\section{Weak-coupling splitting and activity of the Jahn--Teller fundamental}

A trigonal point defect in a semiconductor serves as the model system. It has a nondegenerate electronic level $A$ and an orbitally degenerate level $E$, and one degenerate pair of local $e$ vibrations couples to the latter. In absorption from the vibrationless $A$ level, linear Jahn--Teller coupling splits the one-quantum level of the $E$ state into two components. To lowest order in the coupling, one component lies above the bare vibrational energy and carries intensity. The other lies below it and is dark.

\subsection{Hamiltonian, conventions and statement}

Let $q_x,q_y$ be the dimensionless coordinates of the pair, $p_x,p_y$ their conjugate momenta with $[q_a,p_b]=i\delta_{ab}$, and $\omega$ the angular frequency. Set $q_\pm=q_x\pm iq_y$. The electronic basis $|\Lambda\rangle$ of the $E$ level has $\Lambda=\pm1$, with $\sigma_z|\Lambda\rangle=\Lambda|\Lambda\rangle$ and $\sigma_+=|{+}\rangle\langle{-}|=\sigma_-^\dagger$.

Under the threefold rotation let $q_\pm$ acquire the factor $e^{\pm2\pi i/3}$ and $|\pm\rangle$ the factor $e^{\mp2\pi i/3}$. The operator $\sigma_+$ then acquires $e^{2\pi i/3}$, so that $q_-\sigma_+$ and its adjoint are invariant. The relative phase of $|{+}\rangle$ and $|{-}\rangle$ is chosen to make their coefficient real and positive. The Hamiltonian of the $E$ state, measured from its electronic energy at $q=0$, is $H=\hbar\omega\,h$ with
\begin{equation}
h=h_0+V,\qquad h_0=\tfrac12\left(p_x^2+p_y^2+q_x^2+q_y^2\right),
\label{eq:h}
\end{equation}
\begin{equation}
V=k\left(q_x\sigma_x+q_y\sigma_y\right)=k\left(q_-\sigma_++q_+\sigma_-\right).
\label{eq:V}
\end{equation}

The matrix $V$ has eigenvalues $\pm k\rho$ with $\rho^2=q_x^2+q_y^2$. The lower potential sheet is therefore $\hbar\omega(\rho^2/2-k\rho)$. Its minimum, at $\rho=k$, lies $\hbar\omega k^2/2$ below the energy at $\rho=0$. The dimensionless stabilisation energy is defined accordingly:
\begin{equation}
D=\tfrac12k^2 .
\label{eq:D}
\end{equation}

At $k=0$ the levels are labelled by the number of quanta $v$, the vibrational angular momentum $l=v,v-2,\dots,-v$, which is the eigenvalue of $L=q_xp_y-q_yp_x$, and $\Lambda$. In $V$, the operator $\sigma_+$ raises $\Lambda$ by two while $q_-$ lowers $l$ by one. Hence
\begin{equation}
j=l+\tfrac12\Lambda
\label{eq:j}
\end{equation}
is conserved. The two levels with opposite $j$ are degenerate, because the reflection $q_y\to-q_y$ combined with the exchange of $|{+}\rangle$ and $|{-}\rangle$ leaves $h$ unchanged and reverses $j$.

The $A$ state has the same frequency $\omega$. Symmetry forbids a term linear in $q_x,q_y$ in its potential, so its vibrationless function is the ground function $\varphi_0$ of $h_0$. The electronic transition dipole is taken as independent of $q$ (the Condon approximation). For a given polarisation, with components $m_\pm$ of the dipole, absorption prepares the vector
\begin{equation}
|B\rangle=\left(m_+|{+}\rangle+m_-|{-}\rangle\right)\varphi_0 .
\label{eq:B}
\end{equation}
Intensity here means the dipole strength $|\langle\psi|B\rangle|^2$ summed over a degenerate level. The origin is the line to the level that grows out of $v=0$.

The result to be derived consists of the level shifts
\begin{equation}
\Delta E_{v,l,\Lambda}=-2D\hbar\omega\,(1+l\Lambda)+O(D^2\hbar\omega),
\label{eq:shift}
\end{equation}
the positions of the two components of $v=1$ above the origin,
\begin{equation}
E_{1/2}-E_0=\hbar\omega(1+2D),\qquad E_{3/2}-E_0=\hbar\omega(1-2D),
\label{eq:split}
\end{equation}
with errors $O(D^2\hbar\omega)$, and the intensities relative to the origin,
\begin{equation}
\frac{I_{1/2}}{I_0}=2D+O(D^2),\qquad I_{3/2}=0 .
\label{eq:int}
\end{equation}
The subscripts $1/2$ and $3/2$ denote $|j|$.

\subsection{First derivation: sums over intermediate states}

Let $a_x,a_y$ be the Cartesian lowering operators, with $q_x=(a_x+a_x^\dagger)/\sqrt2$ and likewise for $y$. The circular operators
\begin{equation}
a_\pm=\frac{a_x\mp ia_y}{\sqrt2}
\label{eq:circ}
\end{equation}
satisfy $[a_\pm,a_\pm^\dagger]=1$, and operators of different sign commute. With $n_\pm$ the eigenvalues of $a_\pm^\dagger a_\pm$,
\begin{equation}
v=n_++n_-,\qquad l=n_+-n_-,\qquad h_0=v+1 .
\label{eq:vl}
\end{equation}
Adding the Cartesian coordinates gives $q_+=a_-+a_+^\dagger$ and $q_-=a_++a_-^\dagger$. The coupling acts on number states as
\begin{align}
V|n_+,n_-,+\rangle&=k\sqrt{n_-}\,|n_+,n_--1,-\rangle\nonumber\\
&\quad+k\sqrt{n_++1}\,|n_++1,n_-,-\rangle,\label{eq:Vp}\\
V|n_+,n_-,-\rangle&=k\sqrt{n_+}\,|n_+-1,n_-,+\rangle\nonumber\\
&\quad+k\sqrt{n_-+1}\,|n_+,n_-+1,+\rangle.\label{eq:Vm}
\end{align}

The level $v$ is $2(v+1)$-fold degenerate at $k=0$, so the choice of zeroth-order states needs a justification. At fixed $j$ the two values of $\Lambda$ require values of $l$ that differ by one. Since $l$ has the parity of $v$, at most one of them occurs at given $v$. Each block of fixed $j$ thus contains at most one state per $v$, and nondegenerate perturbation theory applies within the block.

The first-order shift vanishes because $V$ changes $v$ by one. For $\Lambda=+1$ the second-order shift has two terms, with energy denominators $v-(v-1)=1$ and $v-(v+1)=-1$:
\begin{equation}
\frac{\Delta E}{\hbar\omega}=\frac{k^2n_-}{1}+\frac{k^2(n_++1)}{-1}=-k^2(1+l).
\label{eq:sump}
\end{equation}
For $\Lambda=-1$, Eq.~\eqref{eq:Vm} gives
\begin{equation}
\frac{\Delta E}{\hbar\omega}=\frac{k^2n_+}{1}+\frac{k^2(n_-+1)}{-1}=-k^2(1-l).
\label{eq:summ}
\end{equation}
Both cases are contained in $-k^2(1+l\Lambda)$, which is Eq.~\eqref{eq:shift} by Eq.~\eqref{eq:D}. The next correction is of order $k^4$: since $\sigma_zV\sigma_z=-V$ while $\sigma_z$ commutes with $h_0$, the spectrum is even in $k$.

The relevant levels follow by insertion:
\begin{center}
\begin{tabular}{cccc}
$v$ & $l\Lambda$ & $|j|$ & $\Delta E/\hbar\omega$\\ \hline
0 & $0$ & $1/2$ & $-2D$\\
1 & $-1$ & $1/2$ & $0$\\
1 & $+1$ & $3/2$ & $-4D$
\end{tabular}
\end{center}
Adding one quantum to the last two rows and subtracting the shift of the origin yields Eq.~\eqref{eq:split}. The $|j|=1/2$ component stays at its uncoupled energy to this order. Its displacement from $\hbar\omega$ in the spectrum comes from the lowering of the origin.

For the intensities, consider the state that starts as $|n_+,n_-,\Lambda\rangle=|1,0,-\rangle$, with $j=1/2$. Its first-order admixture of the vibrationless state is
\begin{equation}
\langle0,0,+|\psi\rangle=\frac{\langle0,0,+|V|1,0,-\rangle}{1-0}=k .
\label{eq:amp}
\end{equation}
Its partner with $j=-1/2$ contains $|0,0,-\rangle$ with the same amplitude. The strength of the pair is therefore $k^2(|m_+|^2+|m_-|^2)$ to lowest order. The origin pair has strength $(1-k^2)(|m_+|^2+|m_-|^2)$ to order $k^2$, where $1-k^2$ follows from normalisation of the first-order state. The dipole components cancel in the ratio, which is $k^2=2D$ for every polarisation with nonzero strength. The same sign symmetry in $k$ puts the correction to the ratio at order $k^4$.

The vector $|B\rangle$ has $l=0$ and hence contains $j=\pm1/2$ alone. Conservation of $j$ makes its overlap with the $|j|=3/2$ states vanish for any $k$. This completes Eq.~\eqref{eq:int}.

\subsection{Second derivation: a canonical transformation}

The second route removes the linear coupling by a unitary transformation in coordinate space. Define the anti-Hermitian operator
\begin{equation}
S=-ik\left(p_x\sigma_x+p_y\sigma_y\right).
\label{eq:S}
\end{equation}
From $[p_a,q_a^2/2]=-iq_a$ it follows that
\begin{equation}
[S,h_0]=-k\left(q_x\sigma_x+q_y\sigma_y\right)=-V .
\label{eq:SV}
\end{equation}
The transformed Hamiltonian is expanded by nested commutators, and Eq.~\eqref{eq:SV} cancels its first-order part:
\begin{align}
e^{S}he^{-S}&=h_0+V+[S,h_0]+[S,V]+\tfrac12[S,[S,h_0]]+O(k^3)\nonumber\\
&=h_0+\tfrac12[S,V]+O(k^3).
\label{eq:bch}
\end{align}

The remaining commutator contains products of Pauli matrices, with $\sigma_x\sigma_y=i\sigma_z=-\sigma_y\sigma_x$. The terms with equal indices give $[p_x,q_x]+[p_y,q_y]=-2i$. The terms with unequal indices give $2i\sigma_z(p_xq_y-p_yq_x)=-2i\sigma_zL$. Together,
\begin{equation}
\left[p_x\sigma_x+p_y\sigma_y,\;q_x\sigma_x+q_y\sigma_y\right]=-2i\left(1+L\sigma_z\right).
\label{eq:comm}
\end{equation}
Multiplication by $-ik^2/2$ turns this into $\tfrac12[S,V]=-k^2(1+L\sigma_z)$, so that
\begin{equation}
e^{S}he^{-S}=h_0-2D\left(1+L\sigma_z\right)+O(k^3).
\label{eq:heff}
\end{equation}

The second-order term commutes with $h_0$, $L$ and $\sigma_z$. The functions labelled by $v,l,\Lambda$ are its eigenfunctions, and its eigenvalues are $-2D(1+l\Lambda)$. The $k^3$ term contains three factors linear in $q$ or $p$ before commutators are reduced, so it changes $v$ by an odd number. It has no diagonal element, and its effect on the energies begins at order $k^6$. The first energy correction thus comes from the $k^4$ term, and Eq.~\eqref{eq:shift} follows.

For $v=0$ the operator $L$ gives zero, and the reduced energy including the zero-point term is $1-2D$. For $v=1$ the product $L\sigma_z$ has eigenvalues $-1$ and $+1$, with energies $2$ and $2-4D$. By Eq.~\eqref{eq:j} these belong to $|j|=1/2$ and $|j|=3/2$. Subtraction of $1-2D$ gives $1+2D$ and $1-2D$, as in Eq.~\eqref{eq:split}.

An eigenstate of $h$ is $\psi=e^{-S}\phi$, where $\phi$ is an eigenstate of the transformed Hamiltonian. Since $S^\dagger=-S$,
\begin{equation}
\langle\psi|B\rangle=\langle\phi|e^{S}|B\rangle .
\label{eq:overlap}
\end{equation}
The intensities are thus read from the transformed bright vector. The ground function is $\varphi_0=\pi^{-1/2}e^{-\rho^2/2}$, for which $p_a\varphi_0=iq_a\varphi_0$. Therefore
\begin{equation}
S\,\varphi_0|{\pm}\rangle=k\left(q_x\sigma_x+q_y\sigma_y\right)\varphi_0|{\pm}\rangle=k\,q_\pm\varphi_0|{\mp}\rangle .
\label{eq:Sphi}
\end{equation}
The functions $q_\pm\varphi_0$ are the one-quantum functions with $l=\pm1$. They are normalised, because
\begin{equation}
\int|q_\pm\varphi_0|^2\,dq_x\,dq_y=2\int_0^\infty\rho^3e^{-\rho^2}\,d\rho=1 .
\label{eq:norm}
\end{equation}

In Eq.~\eqref{eq:Sphi} the one-quantum part has $l\Lambda=-1$, which is the $|j|=1/2$ component. Its squared norm relative to the vibrationless part is $k^2=2D$ to lowest order. The $k^3$ term in the transformed Hamiltonian changes $\phi$ at order $k^3$ and leaves this value intact. The operator $S$ conserves $j$, as $V$ does, because $p_x,p_y$ rotate like $q_x,q_y$. No order of $e^{S}$ can then create a $|j|=3/2$ part from $|B\rangle$, and Eq.~\eqref{eq:int} is recovered.

\subsection{A sum rule and a numerical case}

Positions and intensities are tied together by the first moment of the spectrum. Completeness gives
\begin{equation}
\sum_n I_n\left(\frac{E_n}{\hbar\omega}-1\right)=\langle B|h-1|B\rangle=0,
\label{eq:moment}
\end{equation}
since $V$ has no diagonal element in $\varphi_0$. With total strength one, the origin contributes $-2D$ and the bright fundamental $+2D$ at first order in $D$. Levels with $v\ge2$ have intensity of order $D^2$ or higher, so the sum closes.

For numbers, take an assumed vibrational energy $\hbar\omega$ of 60 meV and an assumed $D$ of 0.01. The following table sets the formulas beside a numerical diagonalisation of Eq.~\eqref{eq:h}, with six states kept for each Cartesian oscillator. All values belong to this model.
\begin{center}
\begin{tabular}{lcc}
Quantity & Formula & Diagonalisation\\ \hline
$E_{1/2}-E_0$ (meV) & 61.20 & 61.16\\
$E_{3/2}-E_0$ (meV) & 58.80 & 58.86\\
$I_{1/2}/I_0$ & 0.0200 & 0.0196
\end{tabular}
\end{center}
The separation of the two components is $4D\hbar\omega$ by Eq.~\eqref{eq:split}, here 2.40 meV. Absorption from the vibrationless $A$ level shows the upper component.

The positions of the two $v=1$ components above the origin, in units of $\hbar\omega$, are plotted against $D$, both from Eq.~\eqref{eq:split} and from the diagonalisation with six states kept for each Cartesian oscillator. The formula and the diagonalisation merge at small $D$. As $D$ grows, the diagonalised levels bend inwards from the straight lines, so that the lowest-order formula overestimates the splitting.

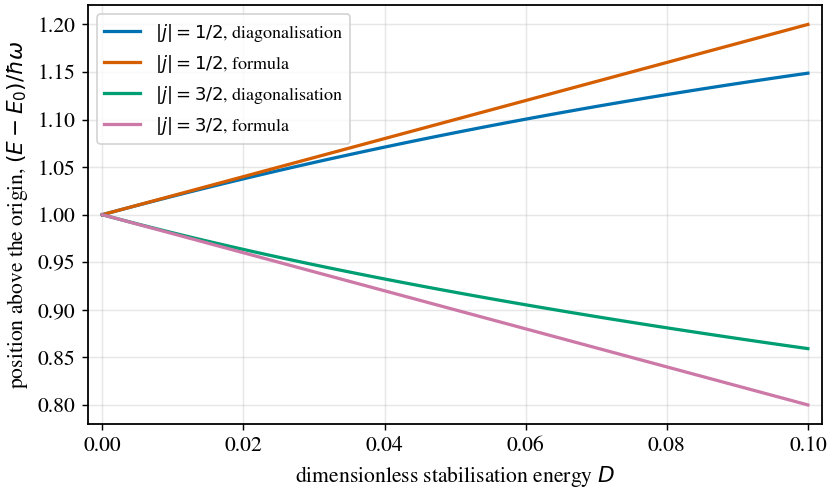

\subsection{What each route assumes}

Both routes share the following premises: one pair of harmonic $e$ vibrations with equal frequencies in the two electronic states, coupling linear in $q$, no spin--orbit coupling, a dipole independent of $q$, and an initial $A$ state without quanta. Both expand in $k$ and keep the lowest nonvanishing order. The darkness of the $|j|=3/2$ component rests on conservation of $j$ and needs no expansion.

The first route assumes in addition that the zeroth-order states are nondegenerate within each block of fixed $j$, which the parity of $l$ guarantees. It uses the matrix elements of $V$ between number states and the energy denominators $\pm1$. The intensity enters as an admixture in the final state.

The second route assumes that $e^{\pm S}$ may be expanded in powers of $k$ on states with finitely many quanta. It uses the canonical commutators, the Pauli algebra and the Gaussian form of $\varphi_0$. Harmonicity enters through Eq.~\eqref{eq:SV}, which lets a generator linear in the momenta cancel $V$. No sum over intermediate states occurs, and the intensity enters through the transformed bright vector.